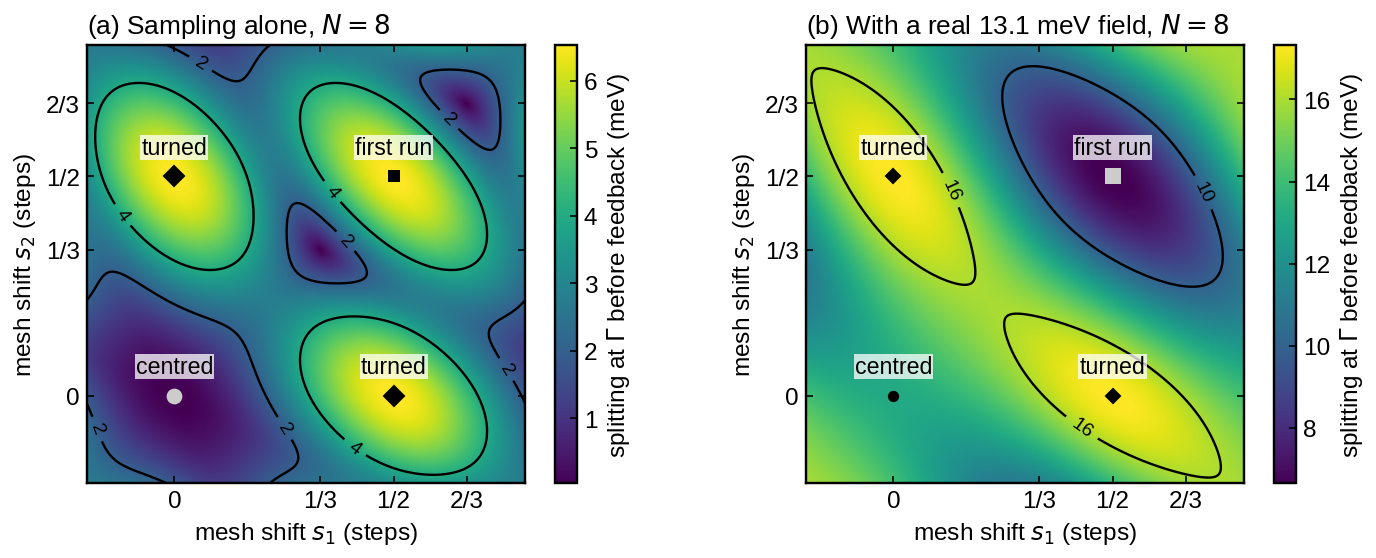

A tight-binding model of a hexagonal crystal has a $d_{xz}$, $d_{yz}$ pair that should be degenerate at $\Gamma$. The first run, on an $8\times8$ in-plane mesh shifted by half a step along both axes, splits it. Two explanations remain: uneven sampling alone (a), or sampling plus a fixed real field (b). Compare the "first run" markers using each panel's own colour bar, then choose the plan whose stated criterion is correct. Each run reports only the size of the splitting, before feedback.

**A.** Run the centred mesh. An unchanged splitting means the real field is present.

**B.** Run both turned meshes and average the three splittings. A zero average means sampling alone.

**C.** Run one turned mesh. An unchanged splitting means sampling alone.

**D.** Run one turned mesh. An unchanged splitting means the real field is present.

**Answer: C.** The first run gives the same splitting in both panels. In (a), turning the mesh turns the false anisotropy with it, so its size stays the same at the diamonds. In (b), the real field stays put while the sampling part turns.

The size of the change can be predicted. Call the sampling part $q$. The real field is $2q$ and opposes it in the first run, leaving $2q-q=q$. A 60° turn of the mesh rotates the orbital anisotropy by twice that angle, so the two contributions, once 180° apart, are now 60° apart:

$$\sqrt{(2q)^2+q^2+2(2q)(q)\cos60^\circ}=\sqrt7\,q\approx2.6\,q.$$

Check this against a diamond in (b).

**Why the others fail**

- **A:** The mesh is a good choice, but the criterion is wrong. At the centred marker the splitting vanishes in (a) and doubles in (b); "unchanged" fits neither.
- **B:** In (a) the three splittings are equal and positive, so their average is not zero. Only the anisotropy matrices, which keep direction, cancel.
- **D:** This reverses the test: with the real field present, the turned mesh gives a larger splitting.